# Dipolar crosstalk in a square array: a wrong estimate and its repair

## The attempt (wrong)

**This estimate is wrong: it shrinks cells of finite diameter to points.**

I model FePt cells as uniformly magnetized cylinders of diameter $D$ = 15 nm and thickness $t$ = 4 nm on an infinite square lattice of pitch $p$ = 40 nm. I also try 16 nm, where they nearly touch. With an assumed $M_s$ = 10⁶ A/m, the fields (SI) are the model's. Each cell has moment $\sigma m$ along the normal $z$, with $\sigma=\pm1$ and $m=M_s\pi D^2t/4$.

A neighbour at distance $r$ produces a field $H_z=-\sigma mC(r)/4\pi$, averaged over the victim cell. For positive $C$, parallel neighbours give the greatest magnitude. For independent, equiprobable bits, the mean and the cross terms vanish. Hence

$$H_{\max}=\frac{m}{4\pi}{\sum}'C,\qquad H_{\rm rms}=\frac{m}{4\pi}\sqrt{{\sum}'C^2},\tag{1}$$

where primes omit the victim. I insert

$$C(r)=r^{-3}.\tag{2}$$

With $S_n={\sum}'(i^2+j^2)^{-n/2}=4\zeta(n/2)\beta(n/2)$ (Riemann zeta, Dirichlet beta), the two fields are $S_3$ = 9.034 and $\sqrt{S_6}$ = 2.158 times $m/4\pi p^3$. At 40 nm my wrong answers are $\mu_0H_{\max}$ = 9.98 mT and $\mu_0H_{\rm rms}$ = 2.38 mT.

## The symptom

Mentally cutting a cell in two cannot change its field. Yet if I replace a nearest neighbour by two half-moments at the half-disc centroids, displaced by $\pm b=\pm2D/3\pi$ along the line to the victim, (2) changes its contribution by the factor

$$\tfrac12\left[(1-b/p)^{-3}+(1+b/p)^{-3}\right].$$

This is 1.039 at 40 nm and 1.263 at 16 nm. My answer depends on my bookkeeping.

## The faulty line

Equation (2) is the limit $D,t\ll r$. Nearest neighbours have $D/p$ = 0.375 or 0.938, and they supply 44% of the point-moment worst case and 86% of its variance. Equation (1) stands, as do the two constants for point moments.

## The mended derivation

I average the dipole kernel $\partial_z^2(\rho^2+z^2)^{-1/2}$, with $\rho$ the lateral separation, over both cylinders. The two thickness integrals give $-k(\rho)$, where

$$k(\rho)=\frac{2}{t^2}\left[\frac1\rho-\frac1{\sqrt{\rho^2+t^2}}\right]>0.$$

The difference between two random points of a disc has uniform direction and length $s=Du$. The overlap area of two shifted discs gives the density

$$w(u)=\frac{16u}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right],\qquad0\le u\le1.$$

Averaging over direction, I obtain for $r>D$

$$C(r)=\frac{2}{t^2}\int_0^1w(u)\,[G(0)-G(t)]\,du,\qquad G(z)=\frac{2K(4rs/Q)}{\pi\sqrt Q},\tag{3}$$

with $Q=(r+s)^2+z^2$ and $K(q)=\int_0^{\pi/2}(1-q\sin^2\theta)^{-1/2}d\theta$.

At large distance $k=\rho^{-3}-\tfrac34t^2\rho^{-5}+\dots$, and the lateral average adds $\tfrac14\langle s^2\rangle\nabla^2r^{-3}$. Since $\langle s^2\rangle=D^2/4$ and $\nabla^2r^{-3}=9r^{-5}$ in the plane,

$$C(r)=r^{-3}+ar^{-5}+\dots,\qquad a=\tfrac9{16}D^2-\tfrac34t^2.\tag{4}$$

To leading order, (1) therefore raises $H_{\max}$ by the fraction $aS_5/(S_3p^2)$ and $H_{\rm rms}$ by $aS_8/(S_6p^2)$: 4.0% and 6.6% at 40 nm.

The nearest-neighbour coupling relative to its point-moment value, $p^3C(p)$, is plotted against the pitch for $D$ = 15 nm and $t$ = 4 nm. At 40 nm the two terms of (4) give 1.07, close to the 1.08 of (3). At 16 nm they give only 1.45 against 1.87, so I need the full integral where the cells nearly touch.

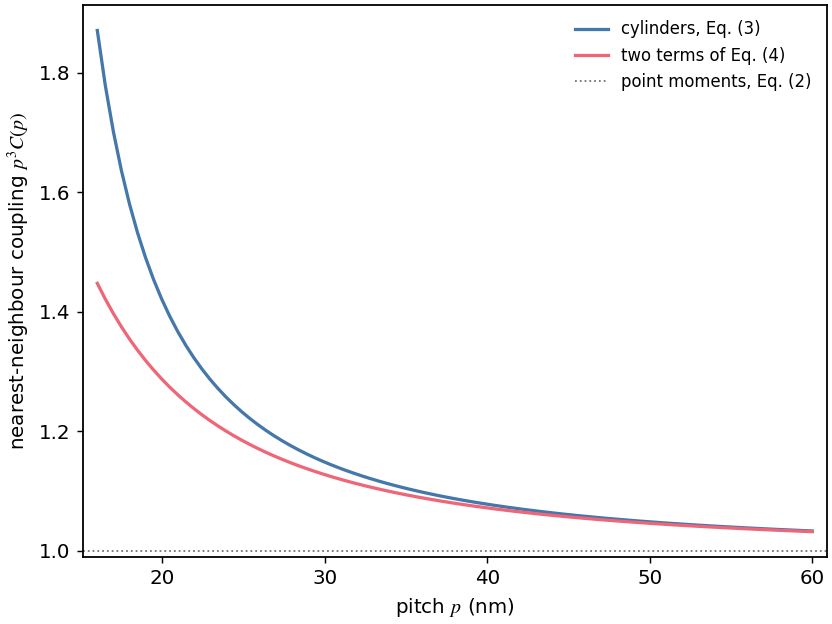

## The size of the error

I evaluate (1) using (3) for the 24 neighbours with $|i|,|j|\le2$ and the two terms of (4) beyond them.

| Pitch (nm) | Field | Point moments, wrong (mT) | Cylinders (mT) | Increase |
|---|---|---|---|---|
| 40 | $\mu_0H_{\max}$ | 9.98 | 10.41 | 4.3% |
| 40 | $\mu_0H_{\rm rms}$ | 2.38 | 2.55 | 7.1% |
| 16 | $\mu_0H_{\max}$ | 156 | 226 | 45% |
| 16 | $\mu_0H_{\rm rms}$ | 37.2 | 66.9 | 80% |

The percentages are independent of the assumed $M_s$. Point moments underestimate both fields at both pitches. At 40 nm I missed 0.43 mT of the worst case; with the diameter close to the pitch I missed 71 mT.